\section*{Linear-parabolic growth of a fluoride layer under XeF$_2$}

\subsection*{Premises and conventions}

I consider a flat, laterally uniform metal oxide film exposed to XeF$_2$. The gas converts the oxide into a fluoride layer of thickness $x(t)$. The coordinate $z$ points inward, with $z=0$ at the outer surface of the fluoride and $z=x$ at the sharp fluoride--oxide interface. Fluxes are positive inward and are counted in fluorine atoms per area and time.

I write $C(z,t)$ for the number of mobile, dissolved fluorine atoms per volume of the layer. Fluorine already bound in the fluoride is not part of $C$. The boundary values are $C_0=C(0,t)$ and $C_i=C(x,t)$. My premises are these.

\begin{enumerate}
\item The fluoride stays in place during the exposure: no metal and no bound fluorine leave it. New fluoride forms at the buried interface, and any expansion along $z$ moves the existing layer outward as a rigid body. In the frame of that layer the outer surface therefore rests at $z=0$.
\item Temperature and gas composition are constant. XeF$_2$ delivers fluorine to the outer surface, and the xenon returns to the gas. The net supply is linear in the departure from the equilibrium dissolved concentration $C^*$:
\begin{equation}
J_1=h\,(C^*-C_0). \label{eq:supply}
\end{equation}
\item Mobile fluorine crosses the layer by Fickian diffusion with constant $D$.
\item At the buried interface it is bound by an irreversible first-order reaction:
\begin{equation}
J_3=k\,C_i. \label{eq:reaction}
\end{equation}
The released oxygen escapes without limiting the rate and without changing $h$, $D$ or $k$.
\item Each unit volume of new fluoride binds $N$ fluorine atoms, and $C^*\ll N$. I work to leading order in $C^*/N$, with the mobile profile in its quasi-steady form from the start of the exposure.
\end{enumerate}

Both $h$ and $k$ are velocities, because each multiplies a concentration to give a flux. $C^*$ and $N$ must count the same thing. Here both count fluorine atoms; counting both in XeF$_2$ equivalents would halve each and leave $C^*/N$ unchanged.

\subsection*{Three steps in series}

In the quasi-steady layer I drop the time derivative from the diffusion equation, which leaves
\begin{equation}
D\,\frac{\partial^2 C}{\partial z^2}=0 .
\end{equation}
The profile is then a straight line between $C_0$ and $C_i$, and the inward diffusion flux is
\begin{equation}
J_2=-D\,\frac{\partial C}{\partial z}=\frac{D\,(C_0-C_i)}{x}. \label{eq:diffusion}
\end{equation}
Without accumulation, what enters the layer crosses it and is bound at its far side, so $J_1=J_2=J_3=J$. I solve each rate law for its concentration difference:
\begin{equation}
C^*-C_0=\frac{J}{h},\qquad C_0-C_i=\frac{Jx}{D},\qquad C_i=\frac{J}{k}.
\end{equation}
Adding the three removes both unknown boundary values:
\begin{equation}
C^*=J\left(\frac1h+\frac{x}{D}+\frac1k\right),
\qquad
J=\frac{C^*}{1/h+x/D+1/k}. \label{eq:flux}
\end{equation}
The three terms in the denominator act as resistances in series. Two are constant, and the diffusion term grows in proportion to the thickness.

\subsection*{From flux to growth law}

When the layer thickens by $dx$, a unit area gains the volume $dx$ of fluoride and binds $N\,dx$ fluorine atoms. The interface receives $J\,dt$ atoms in the same time, so
\begin{equation}
N\,\frac{dx}{dt}=J=\frac{C^*}{1/h+1/k+x/D}. \label{eq:balance}
\end{equation}
I divide by $N$ and multiply numerator and denominator by $2D$:
\begin{equation}
\frac{dx}{dt}=\frac{2DC^*/N}{2D(1/k+1/h)+2x}=\frac{B}{A+2x}, \label{eq:rate}
\end{equation}
with
\begin{equation}
A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N}. \label{eq:AB}
\end{equation}
$A$ is a length and $B$ is a length squared per time. Both are constant by the premises, so the variables separate. With thickness $x_0\ge 0$ at $t=0$,
\begin{equation}
\int_{x_0}^{x}(A+2y)\,dy=B\int_0^t dt'
\quad\Longrightarrow\quad
x^2+Ax-(x_0^2+Ax_0)=Bt .
\end{equation}
I absorb the initial layer into a time shift and obtain the growth law:
\begin{equation}
\boxed{\,x^2+Ax=B(t+\tau),\qquad \tau=\frac{x_0^2+Ax_0}{B}\,} \label{eq:law}
\end{equation}
Setting $x=0$ in the law gives $t=-\tau$. Hence $\tau$ is the time that the same law would need to grow the initial layer from zero thickness.

\subsection*{Explicit thickness and its two limits}

Equation \eqref{eq:law} is quadratic in $x$. The product of its roots is $-B(t+\tau)<0$ for $t+\tau>0$, so one root is positive, and that is the thickness:
\begin{equation}
x(t)=\frac A2\left[\sqrt{1+\frac{4B(t+\tau)}{A^2}}-1\right]. \label{eq:explicit}
\end{equation}
For $4B(t+\tau)\ll A^2$ I expand the square root to first order and find linear growth:
\begin{equation}
x\simeq\frac BA\,(t+\tau),\qquad \frac BA=\frac{C^*}{N}\,\frac{1}{1/k+1/h}. \label{eq:linear}
\end{equation}
$D$ has cancelled, so the supply and reaction steps set this rate. For $4B(t+\tau)\gg A^2$ the square root dominates the bracket and growth is parabolic:
\begin{equation}
x\simeq\sqrt{B(t+\tau)} . \label{eq:parabolic}
\end{equation}
Here $h$ and $k$ have dropped out and diffusion sets the rate. Since $x^2$ and $Ax$ are both positive and add up to $B(t+\tau)$, each is smaller than the sum. Both limiting forms are therefore upper bounds on $x$.

The diffusion resistance equals the sum of the other two when $x/D=1/h+1/k$, that is, at $x=A/2$. Inserting this thickness into \eqref{eq:law} gives the time of the crossover:
\begin{equation}
t_c+\tau=\frac{3A^2}{4B}. \label{eq:cross}
\end{equation}

\subsection*{Consistency of the quasi-steady step}

I dropped the time derivative in the layer, so I compare two times. Diffusion across the layer takes a time of order $x^2/D$, while the thickness changes on the scale $x/(dx/dt)$. With \eqref{eq:rate} their ratio is
\begin{equation}
\frac{x}{D}\frac{dx}{dt}=\frac{C^*}{N}\,\frac{2x}{A+2x}<\frac{C^*}{N}.
\end{equation}
If both boundary steps are slow, $hx/D\ll1$ and $kx/D\ll1$, diffusion keeps $C$ nearly uniform, and the dissolved content follows $x\,\partial C/\partial t=h(C^*-C)-kC$. The profile then relaxes in the time $x/(h+k)$ instead. Since \eqref{eq:rate} gives $dx/dt<B/A$, the corresponding ratio obeys
\begin{equation}
\frac{1}{h+k}\frac{dx}{dt}<\frac{C^*}{N}\,\frac{hk}{(h+k)^2}\le\frac{C^*}{4N},
\end{equation}
where the last step uses $(h+k)^2-4hk=(h-k)^2\ge0$.

I also ignored the mobile fluorine left dissolved in newly formed fluoride. Per unit volume this is $C_i\le C^*$, against $N$ bound atoms. Both omissions are thus controlled by the ratio that the premises take as small.

The diffusion-controlled limit allows a sharper check, because there I can keep the time derivative. I let $h,k\to\infty$, so that $C_0=C^*$ and $C_i=0$, and take $x_0=0$. The problem is
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad
N\frac{dx}{dt}=-D\left.\frac{\partial C}{\partial z}\right|_{z=x}.
\end{equation}
I try a front $x=2\lambda\sqrt{Dt}$ with constant $\lambda$, together with
\begin{equation}
C=C^*\left[1-\frac{\operatorname{erf}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right].
\end{equation}
This profile solves the diffusion equation and meets both boundary values. The interface balance becomes
\begin{equation}
N\lambda\sqrt{\frac Dt}=\frac{C^*}{\operatorname{erf}\lambda}\,\frac{e^{-\lambda^2}}{\sqrt{\pi}}\sqrt{\frac Dt}
\quad\Longrightarrow\quad
\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C^*}{N}. \label{eq:lambda}
\end{equation}
For small $\lambda$ the left side is $2\lambda^2(1+2\lambda^2/3+\dots)$. Solving for $\lambda^2$ to second order in $C^*/N$ gives
\begin{equation}
x^2=4\lambda^2Dt= B\,t\left[1-\frac{C^*}{3N}+\dots\right]. \label{eq:correction}
\end{equation}
The leading term reproduces $B$, including its factor 2, and the first correction is of relative order $C^*/N$.

\subsection*{Illustration: one XeF$_2$ exposure of a model oxide}

I take a model oxide M$_2$O$_3$ that reacts according to
\begin{equation}
\mathrm{M_2O_3+3\,XeF_2\longrightarrow 2\,MF_3+3\,Xe+\tfrac32\,O_2}.
\end{equation}
All material parameters below are assumed, so the results belong to the model. The fluoride has an assumed metal density of 20 nm$^{-3}$. Three fluorine atoms per metal atom give $N=$ 60 nm$^{-3}$. I further assume $C^*=$ 0.6 nm$^{-3}$, $D=$ 10 nm$^2$/s, $k=$ 10 nm/s and $h=$ 20 nm/s. The film starts with a fluoride layer of $x_0=$ 0.5 nm and is exposed for 60 s.

Equation \eqref{eq:AB} gives $A=$ 3 nm and $B=$ 0.200 nm$^2$/s. The initial layer corresponds to $\tau=$ 8.75 s. From \eqref{eq:explicit}, the thickness at the end of the exposure is
\begin{equation}
x=\frac A2\left[\sqrt{1+\frac{4B(t+\tau)}{A^2}}-1\right],
\end{equation}
which evaluates to 2.50 nm. The exposure has therefore added 2 nm of fluoride.

The crossover thickness $A/2$ is 1.50 nm, and \eqref{eq:cross} places it at $t_c=$ 25 s, within the exposure. Diffusion carries 25 percent of the total resistance at the start and 62.5 percent at the end. Control thus passes from the two boundary steps to diffusion during this exposure.

The full growth law stays below both limiting forms, approaching the linear one at short times and the parabolic one at long times. The curves show $x$ against $t+\tau$ on logarithmic axes, with $A=$ 3 nm and $B=$ 0.200 nm$^2$/s held fixed. The vertical line marks the crossover at $t+\tau=$ 33.8 s, where the full law lies visibly below both limits.

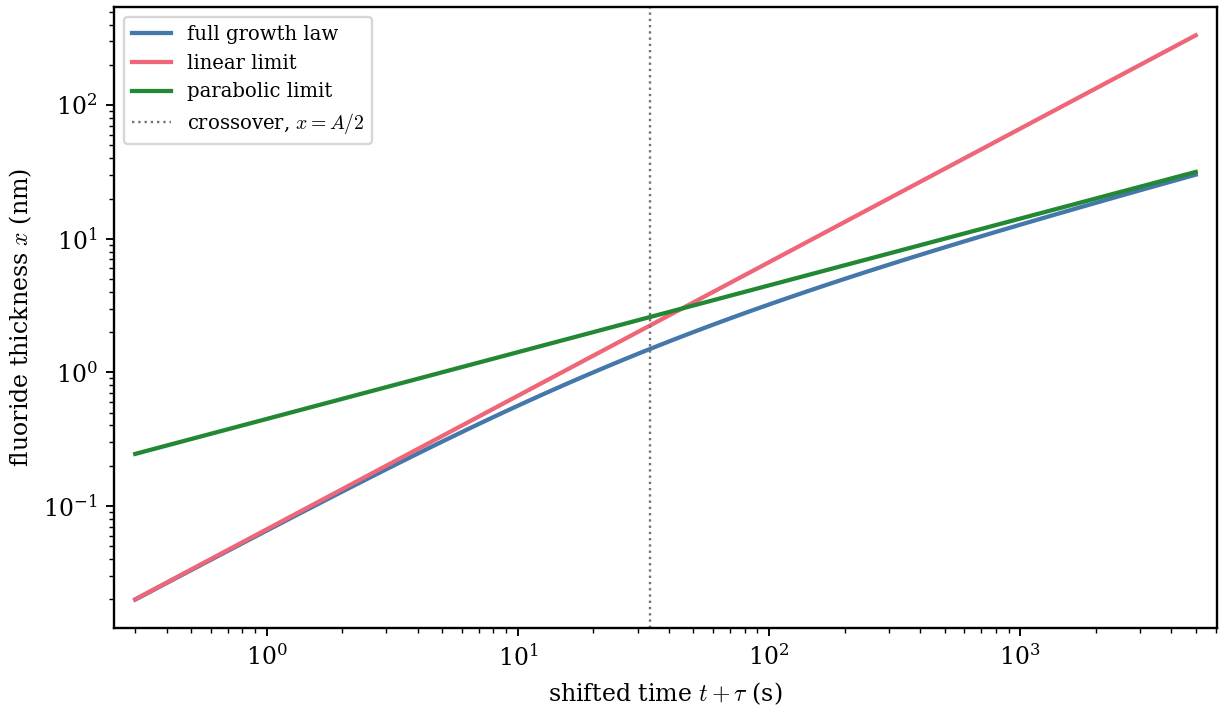

At the end, \eqref{eq:flux} gives a flux of 1.50 nm$^{-2}$\,s$^{-1}$. The dissolved concentration falls from $C_0=$ 0.525 nm$^{-3}$ at the outer surface to $C_i=$ 0.150 nm$^{-3}$ at the oxide. The layer then grows at 0.0250 nm/s.

If I extend the exposure to 120 s, the thickness reaches 3.79 nm. The second half adds 1.29 nm, less than the first, as \eqref{eq:rate} requires: the rate falls as $x$ grows.

To convert fluoride growth into oxide consumption I use conservation of metal. With an assumed metal density of 40 nm$^{-3}$ in the oxide, the original exposure of 60 s consumes
\begin{equation}
\Delta x_{\mathrm{ox}}=(x-x_0)\,\frac{n_{\mathrm{M,fluoride}}}{n_{\mathrm{M,oxide}}},
\end{equation}
or 1 nm of oxide. This is the oxide thickness that a later removal step takes away if it strips the fluoride grown in this exposure and nothing else.

For these parameters $C^*/N=$ 0.0100. Solving \eqref{eq:lambda} at this ratio lowers the parabolic coefficient by 0.33 percent relative to $B$ in the diffusion-controlled limit.